LATTICE BOWING AND STRAIN COMPENSATION IN Si:C, FIXED BY CUBIC SiC

STATEMENT

Let a(y) be the unstrained cubic lattice edge of Si₁₋yCy, with y the fraction of lattice sites occupied by carbon. Write a₀ for the edge of silicon, aₘ for that of cubic SiC and a₁ for that of diamond. The quadratic law through these three solids is

a(y) = a₀ − s y + b y²   (1)

s = 3a₀ + a₁ − 4aₘ,  b = 2(a₀ + a₁) − 4aₘ   (2)

Its slope in the dilute limit is therefore

da/dy at y = 0:  −s = 4aₘ − 3a₀ − a₁   (3)

Let G be the lattice edge of germanium and g = G − a₀. If the Si–Ge edge is linear in the germanium fraction x, a dilute Si₁₋x₋yGexCy film is matched to silicon at the germanium-to-carbon ratio

r = x/y = s/g = (a₀ − a₁)/g + b/g   (4)

The first term on the right is the ratio r₀ given by a straight line from silicon to diamond. The second is the correction due to bowing. It raises the ratio when aₘ lies below the mean of a₀ and a₁.

PREMISES AND CONVENTIONS

P1. All carbon and germanium atoms are substitutional. All lattice edges refer to one common temperature and to the conventional cubic cell with eight sites.

P2. The edge of the Si–C alloy is a polynomial in y of degree at most two. The ordered compound SiC supplies its value at the composition of that compound.

P3. The edge of the ternary alloy is L(x,y) = a(y) + g x + k x y, where k is a constant that allows for a coupling between germanium and carbon. At y = 0 this is the linear Si–Ge law.

P4. The edges satisfy a₁ < a₀ < G and aₘ < (a₀ + a₁)/2.

P5. The film grows coherently on a (001) silicon substrate that keeps the edge a₀. The upper surface of the film is free of traction, the strain is uniform, and linear elasticity of a cubic crystal applies.

Strain is measured from the unstrained film. Positive strain and positive stress mean tension. A positive b means that the alloy edge lies below the straight line between its end points.

PROOF OF THE LATTICE LAW

Position of SiC. The eight sites of the cubic cell of SiC hold four silicon and four carbon atoms. Its carbon fraction is 4/8, so the three conditions on the law are a(0) = a₀, a(1/2) = aₘ and a(1) = a₁.

Coefficients. Put a(y) = p + q y + t y². The first condition gives p = a₀. The other two become

a₀ + q/2 + t/4 = aₘ
a₀ + q + t = a₁

Four times the first of these lines is 4a₀ + 2q + t = 4aₘ. Subtracting the second line removes t and leaves

3a₀ + q = 4aₘ − a₁,  so q = 4aₘ − 3a₀ − a₁

Inserting q in the second line gives

t = a₁ − a₀ − q = 2a₀ + 2a₁ − 4aₘ

With s = −q and b = t these are equations (1) and (2). The solution is unique, because the difference of two polynomials of degree at most two that agree at three points has three zeros and therefore vanishes. Differentiating (1) gives da/dy = −s + 2b y, which at y = 0 is equation (3).

Separation of the bowing. From (2),

(a₀ − a₁) + b = 3a₀ + a₁ − 4aₘ = s   (5)

Substituting this in (1) gives the contraction relative to silicon:

a₀ − a(y) = y [(a₀ − a₁) + b(1 − y)]   (6)

The first term in the bracket belongs to the straight line and the second to the bowing. At y = 1/2 the alloy lies below the straight line by b/4 = (a₀ + a₁)/2 − aₘ, which is positive by P4. Hence b > 0, and the contraction (6) is positive for 0 < y ≤ 1. For 0 < y < 1 it exceeds the contraction of the linear law.

Equation (3) also shows how the SiC datum enters. A change δ in aₘ, with the other edges held fixed, changes the dilute slope by 4δ and the ratio r by −4δ/g.

PROOF OF THE COMPENSATION RATIO

The film is matched when L(x,y) = a₀. By P3 and (1) this condition reads

g x − s y + b y² + k x y = 0

Collecting the terms in x gives

x (g + k y) = y (s − b y)

Since g > 0, the factor g + k y is positive for sufficiently small y, and then

x/y = (s − b y)/(g + k y)   (7)

As y tends to zero, the right side tends to s/g for every fixed k. Dividing (5) by g then gives equation (4). The coupling k thus drops out of the dilute ratio, while the bowing b remains in it, because b contributes to the first derivative of a(y) at silicon.

At finite y with k = 0, equations (5) and (7) give

x/y = r₀ + (b/g)(1 − y),  r₀ = (a₀ − a₁)/g   (8)

The bowing correction is therefore reduced by the factor 1 − y from its dilute value.

STRAIN AND STRESS OF THE COHERENT FILM

Let L be the unstrained edge of the film. Coherence sets both in-plane edges to a₀, so the two in-plane normal strains are equal:

ε = (a₀ − L)/L   (9)

Let η be the strain along the film normal. With the cubic elastic constants C₁₁ and C₁₂ and no shear, the elastic energy per unit volume is

w = ½C₁₁(2ε² + η²) + C₁₂(ε² + 2εη)

The stress along the normal is ∂w/∂η = C₁₁η + 2C₁₂ε. It vanishes at the free surface and, because the strain is uniform, throughout the film. Hence

η = −2(C₁₂/C₁₁) ε   (10)

Each in-plane stress is σ = C₁₁ε + C₁₂(ε + η). Inserting (10) gives

σ = M ε,  M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁   (11)

The modulus factorises as M = (C₁₁ − C₁₂)(C₁₁ + 2C₁₂)/C₁₁. Elastic stability of a cubic crystal requires C₁₁ > C₁₂ and C₁₁ + 2C₁₂ > 0, from which C₁₁ > 0 follows, so M > 0. The stress therefore vanishes if and only if L = a₀. This proves that the matching condition used above is also the condition of zero stress.

The film edge along the normal is L(1 + η). With (9) and (10) it becomes

a⊥ = L − 2(C₁₂/C₁₁)(a₀ − L)   (12)

Subtracting (12) from a₀ gives

a₀ − a⊥ = (1 + 2C₁₂/C₁₁)(a₀ − L)   (13)

CONSEQUENCES OF USING THE STRAIGHT LINE

Germanium dose. Suppose that k = 0 and that the germanium fraction is chosen from the linear ratio, x = r₀y. Then g x = (a₀ − a₁)y, and (6) leaves

L = a₀ − b y(1 − y)   (14)

For b > 0 and 0 < y < 1 this film has L < a₀ and remains in tension.

Carbon content. Suppose that the unstrained edge of a binary Si:C film is known and is converted to composition with the straight line. The apparent fraction y′ satisfies (a₀ − a₁)y′ = a₀ − a(y). By (6),

y′ = y [1 + b(1 − y)/(a₀ − a₁)]   (15)

For b > 0 and 0 < y < 1 the apparent carbon fraction exceeds the true one.

NUMERICAL ILLUSTRATION: Si:C WITH 2 PERCENT CARBON ON Si

The model takes the assumed lattice edges a₀ = 5.43 Å for silicon, aₘ = 4.36 Å for cubic SiC, a₁ = 3.57 Å for diamond and G = 5.66 Å for germanium. It also assumes k = 0 and gives the film the elastic constants of silicon, C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (compiled values, Oses 2018). The results below are those of this model.

Lattice law. Equations (2) and (3) give b = 0.560 Å and a dilute slope of −2.42 Å per unit carbon fraction. The straight line has the slope −1.86 Å.

How far does the SiC datum pull the lattice edge below the straight line from silicon to diamond? The unstrained edge of Si₁₋yCy is plotted against the carbon fraction for both laws, together with the tangent to the quadratic law at silicon, with a₀, aₘ and a₁ held at the assumed values marked by the points. The quadratic law lies below the straight line everywhere between the end points, by 0.140 Å at the composition of SiC, and it leaves silicon along the steeper tangent that sets the dilute ratio.

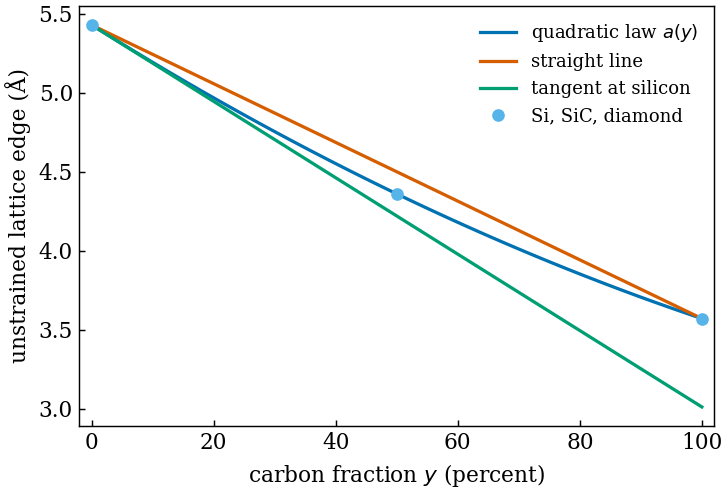

Dilute ratio. With g = 0.230 Å, the linear ratio is r₀ = 8.09. Equation (4) raises it to r = 10.5.

Binary film. At y = 2 percent the two laws give:

Straight line: unstrained edge 5.3928 Å, in-plane strain 0.690 percent, in-plane stress 1.24 GPa.

Quadratic law: unstrained edge 5.3818 Å, in-plane strain 0.895 percent, in-plane stress 1.61 GPa.

Here M = 180 GPa from (11). For the quadratic law, equation (12) gives the edge along the normal as a⊥ = 5.3446 Å. Read with the straight line, the unstrained edge of this film would indicate 2.59 percent carbon, by (15).

Compensated film. Equation (8) gives x/y = 10.5 at this carbon content, so zero stress requires x = 20.9 percent germanium. The linear ratio would prescribe 16.2 percent. By (14), a film with that smaller germanium fraction keeps an in-plane strain of 0.203 percent and a tensile stress of 0.365 GPa.